# Square-root law in a model Fe/Cr multilayer

**Question.** The bulk and the interfaces of a multilayer favour opposite spins. How does its perpendicular-current magnetoresistance respond when one parameter changes?

## Model

Current crosses $N$ ferromagnet/spacer bilayers of area $A$, with $N$ even and two interfaces per magnetic layer. Transport is diffusive. We take the limit of layers much thinner than their spin diffusion lengths and allow no spin flips. Each spin channel is then a series chain, and ideal contacts join the two in parallel. The magnetizations are parallel (P) or alternating (AP); both states are taken to be attainable throughout.

In one channel, the resistance–area products are:

- magnetic layer: $2\rho_F^* t_F(1\mp b)$
- spacer: $2\rho_N t_N$
- interface: $2r_b^*(1\mp c)$

Here $\rho$ denotes resistivity, $t$ thickness and $r_b^*$ the interface resistance parameter. The upper sign belongs to the local majority spin. The bulk and interface asymmetries obey $|b|,|c|<1$; negative $c$ favours minority spins.

## The law

Define

$$S=\rho_F^*t_F+\rho_Nt_N+2r_b^*,\qquad D=b\rho_F^*t_F+2cr_b^*.$$

In the P state the channels have resistance–area products $2N(S\mp D)$. In the AP state each spin is the majority spin in half the magnetic layers, so both have $2NS$. Parallel addition gives

$$AR_{AP}=NS,\qquad AR_P=N\frac{S^2-D^2}{S}.$$

With $\Delta R=R_{AP}-R_P$, it follows that $A\Delta R=ND^2/S$ and

$$Q\equiv\sqrt{A\Delta R\;AR_{AP}}=N\left|b\rho_F^*t_F+2cr_b^*\right|.$$

## Reference stack

All parameters are assumed, so the results are the model's: $N$ = 20, $t_F$ = 2 nm, $t_N$ = 1 nm, $\rho_F^*$ = 200 Ω nm, $\rho_N$ = 100 Ω nm, $r_b^*$ = 500 Ω nm², $b$ = 0.5 and $c$ = −0.6.

The interfaces dominate, giving $D$ = −400 Ω nm². The reference values are $Q_0$ = 8000 Ω nm² and $A\Delta R_0$ = 2130 Ω nm².

## Predictions by reasoning

1. **Thicker or more resistive spacer.** $S$ grows at fixed $D$, so $\Delta R$ falls while $Q$ stays unchanged.
2. **More bilayers.** $Q$ and $\Delta R$ both grow in proportion to $N$.
3. **Thicker magnetic layers.** The positive bulk term cancels more of the negative interface term while $S$ grows, so $Q$ and $\Delta R$ fall. Both vanish at $t^*=-2cr_b^*/(b\rho_F^*)$ = 6 nm, where the two P channels have equal resistance.
4. **Beyond compensation.** Since $D=b\rho_F^*(t_F-t^*)$, $Q$ regains $Q_0$ at the thickness mirrored about $t^*$, 10 nm. At that thickness $\Delta R$ is below $\Delta R_0$ because $S$ is larger.
5. **No bulk asymmetry.** Setting $b=0$ removes the cancellation at fixed $S$, so both quantities rise.
6. **Reversed interface asymmetry.** The two terms now add at fixed $S$, so both rise further.

## Calculated response

| Change from the reference | $Q/Q_0$ | $\Delta R/\Delta R_0$ |
|---|---|---|
| $t_N$ or $\rho_N$ doubled | 1.00 | 0.94 |
| $N$ doubled | 2.00 | 2.00 |
| $t_F$ doubled | 0.50 | 0.20 |
| $t_F=t^*$ | 0 | 0 |
| $t_F$ = 10 nm | 1.00 | 0.48 |
| $b\to0$ | 1.50 | 2.25 |
| $c\to-c$ | 2.00 | 4.00 |

A single value of $Q$ leaves the sign of $D$ open, but the slope for $t_F\ne t^*$,

$$\frac{\partial Q}{\partial t_F}=Nb\rho_F^*\,\operatorname{sgn}D,$$

fixes it if $b\ne0$ and the sign of $b$ is known. For $b>0>c$, a $Q$ that falls with $t_F$ means that the interfaces dominate, and a rising one means that the bulk does.

$Q$ and $A\Delta R$ are plotted against $t_F$, with all other parameters at their reference values. $Q$ falls linearly while the interfaces dominate, vanishes at $t^*$ = 6 nm and rises with the opposite slope once the bulk dominates, regaining $Q_0$ at 10 nm. $A\Delta R$ touches zero smoothly at $t^*$ and, because $S$ keeps growing, recovers only 0.48 of its reference value at that mirrored thickness.

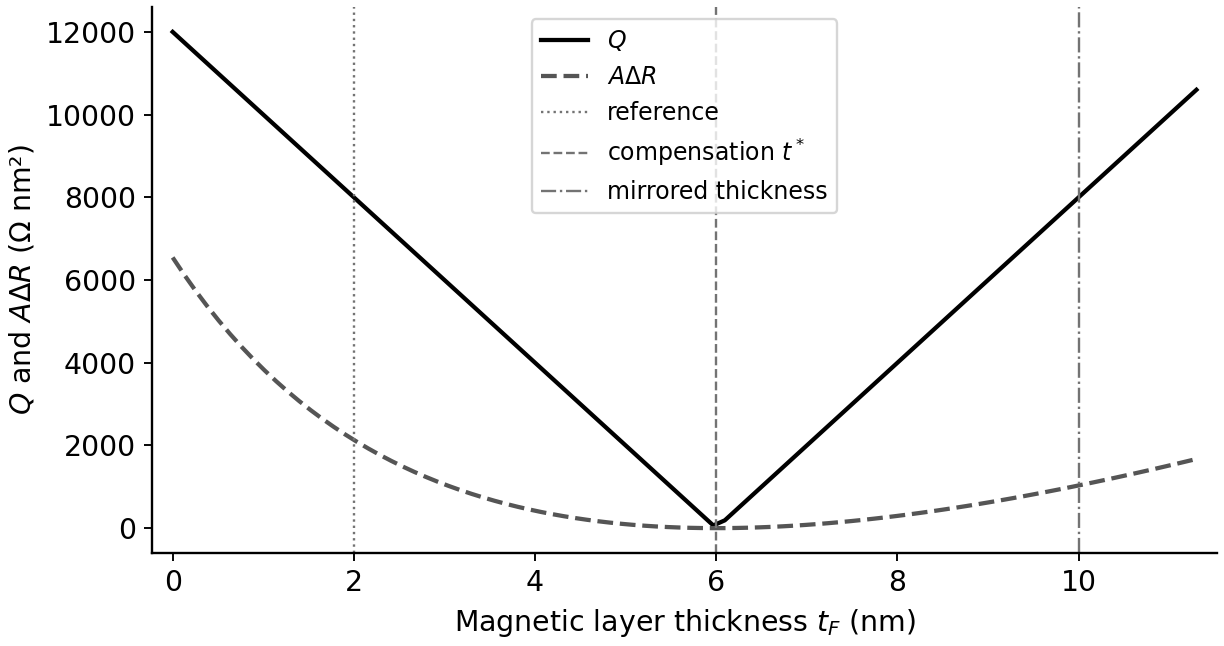

